Student: I want the lifetime distribution of a transistor whose threshold shift counts as failure at a level L. The shift follows a 1/5 power of time, with noise. Where do I start?

Lecturer: With premises. Let t be clock time, t₀ a fixed reference time, and u = (t/t₀)^(1/5) the transformed time, a pure number. The shift is

X(u) = v u + σ W(u), X(0) = 0,

where W is standard Brownian motion, v is a constant drift and σ > 0 a constant noise amplitude. Since u has no unit, v and σ are both voltages. The device fails at U, the first u at which X reaches L > 0. I write Φ for the standard normal distribution function.

Student: X(u) is Gaussian with mean v u and variance σ²u. So the failure probability by u is the probability that X(u) ≥ L. Done.

Lecturer: That misses paths that touched L earlier and came back below it by u. They have failed too. We need the density p(x,u) of paths that have not yet touched L. For x < L it obeys the Fokker–Planck equation

∂p/∂u = −v ∂p/∂x + (σ²/2) ∂²p/∂x².

Paths are removed on contact, which gives the absorbing condition p(L,u) = 0. At u = 0 all the probability sits at x = 0. Among solutions with Gaussian decay as x → −∞, these conditions fix p.

Student: Without the boundary I know the solution:

g(x,u) = exp(−(x − v u)²/(2σ²u)) / √(2πσ²u).

To make it vanish at L, I subtract a mirror copy started at 2L.

Lecturer: With what weight?

Student: One, by symmetry.

Lecturer: The drift breaks the symmetry. Leave the weight as A and try

p(x,u) = g(x,u) − A g(x − 2L,u).

The equation is linear with constant coefficients, so the shifted copy solves it as well. The copy starts at 2L, outside x < L, so the initial condition holds. At x = L we need A = g(L,u)/g(−L,u). The square-root factors cancel, leaving

A = exp([(L + v u)² − (L − v u)²]/(2σ²u)) = exp(4L v u/(2σ²u)) = exp(2vL/σ²).

Student: And if u had survived in A?

Lecturer: Then a constant weight would have failed. It cancelled, so p is the solution. Now integrate p over x < L to get the survival probability. In the second term put y = x − 2L, so that y runs up to −L:

S(u) = Φ((L − v u)/(σ√u)) − exp(2vL/σ²) Φ(−(L + v u)/(σ√u)).

Student: The failure density is f = −dS/du. Must I differentiate all that?

Lecturer: Use the flux instead. The Fokker–Planck equation reads ∂p/∂u = −∂J/∂x with J = v p − (σ²/2) ∂p/∂x. Integrating over x < L, with J → 0 as x → −∞, gives f(u) = J(L,u).

Student: So f contains v p, the drift carrying paths over the edge?

Lecturer: That term is zero, because p(L,u) = 0. What remains is f = −(σ²/2) ∂p/∂x at L. From ∂g/∂x = −(x − v u) g/(σ²u) and A g(−L,u) = g(L,u),

∂p/∂x at L = −[(L − v u) + (L + v u)] g(L,u)/(σ²u) = −2L g(L,u)/(σ²u).

Hence f(u) = (L/u) g(L,u), or

f(u) = L/√(2πσ²u³) · exp(−(L − v u)²/(2σ²u)).

For v > 0 this is the inverse Gaussian density.

Student: Does it integrate to one? For negative v the shift drifts away from L.

Lecturer: Let u → ∞ in S. For v > 0 both Φ terms go to zero, so S → 0 and the total is one. For v < 0 both Φ terms go to one, so S → 1 − exp(2vL/σ²). The probability of ever failing is then

P(U < ∞) = exp(−2|v|L/σ²), v < 0.

Student: Fine. For v > 0 the mean should be L/v, but I don't want to fight that integral.

Lecturer: Then take v > 0 and compute the Laplace transform M(λ), the mean of exp(−λU). Put w = √(v² + 2σ²λ), with λ > −v²/(2σ²) so that w > 0. Expanding the square shows

(L − v u)²/(2σ²u) + λu = (L − w u)²/(2σ²u) + L(w − v)/σ².

Both sides equal L²/(2σ²u) − vL/σ² + w²u/(2σ²). So exp(−λu) f(u) is a constant times the same density with drift w, and that density integrates to one:

M(λ) = exp(L(v − w)/σ²).

Student: And the moments come from derivatives at λ = 0?

Lecturer: Yes, because M is finite on an open interval around zero. Since dw/dλ = σ²/w, the first derivative of ln M is −L/w and the second is Lσ²/w³. At λ = 0, w = v. The mean is minus the first derivative and the variance is the second:

mean of U = L/v, variance of U = Lσ²/v³.

Student: Now the hazard, f/S. Surely it keeps rising, since the device keeps degrading?

Lecturer: Check its limit. For v > 0 both f and S go to zero, and S′ = −f is nonzero, so l'Hôpital's rule gives the limit of f/S as that of −f′/f, provided the latter exists. Differentiating ln f,

−f′/f = v²/(2σ²) + 3/(2u) − L²/(2σ²u²).

So the hazard per unit u tends to v²/(2σ²).

Student: Then old devices fail at a constant rate per second.

Lecturer: Per unit u, not per second. The map from t to u is continuous and increasing, so the clock lifetime is T = t₀U⁵, and the probability of failure by t is 1 − S(u) at u = (t/t₀)^(1/5). A rate, however, picks up the factor

du/dt = 1/(5t₀u⁴).

The hazard per second is (f/S)/(5t₀u⁴). The first factor tends to a constant and the second to zero, so the clock hazard tends to zero.

Student: But the mean clock lifetime is at least t₀(L/v)⁵?

Lecturer: "At least" is right; equality is not. We need the mean of U⁵. Set κ = σ²/(vL) and z = λL/v. Then M = exp((1 − q)/κ) with q = √(1 + 2κz). Let y = 1/q. Then dM/dz = −yM and dy/dz = −κy³. If the k-th derivative of M in z is (−1)^k M P_k(y), one more differentiation gives

P_(k+1) = y P_k + κy³ dP_k/dy, P_0 = 1.

Step by step:

P_1 = y
P_2 = y² + κy³
P_3 = y³ + 3κy⁴ + 3κ²y⁵
P_4 = y⁴ + 6κy⁵ + 15κ²y⁶ + 15κ³y⁷
P_5 = y⁵ + 10κy⁶ + 45κ²y⁷ + 105κ³y⁸ + 105κ⁴y⁹

At z = 0, y = 1, and P_5 is the mean of (vU/L)⁵. Therefore

mean of T = t₀(L/v)⁵ (1 + 10κ + 45κ² + 105κ³ + 105κ⁴).

The bracket exceeds one because κ > 0.

Student: Give me numbers. Failure at a shift of 50 mV, time exponent 0.2.

Lecturer: For a model transistor, assume t₀ = 1 s, v = 1 mV and σ = 1 mV. In transformed time the mean life is L/v = 50.0, the standard deviation is 7.07, and the hazard tends to 0.500 per unit u.

The plot below shows the hazard per second against clock time for these values of v, σ and t₀, with L = 50 mV. It first rises, as you expected, but then passes a maximum and falls, approaching the curve obtained by replacing f/S with its limit v²/(2σ²).

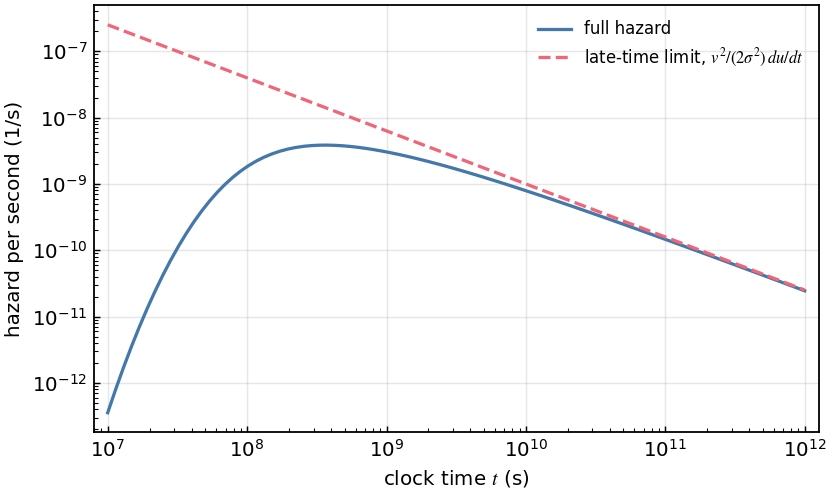

Student: And after 5 × 10⁷ s of stress?

Lecturer: Then u = 34.7, and 1 − S(u) gives a failure probability of 0.00550.

Student: My first formula, the probability that X(u) ≥ L?

Lecturer: It gives 0.00458. The difference, 9.25 × 10⁻⁴, belongs to devices that reached the limit and are back below it at that moment.

Student: And the mean lifetime on the clock?

Lecturer: Here κ = 0.0200, so the bracket is 1.22. The mean is 3.81 × 10⁸ s, whereas t₀(L/v)⁵ is 3.12 × 10⁸ s. Averaging U first and taking the fifth power afterwards understates the model's mean lifetime.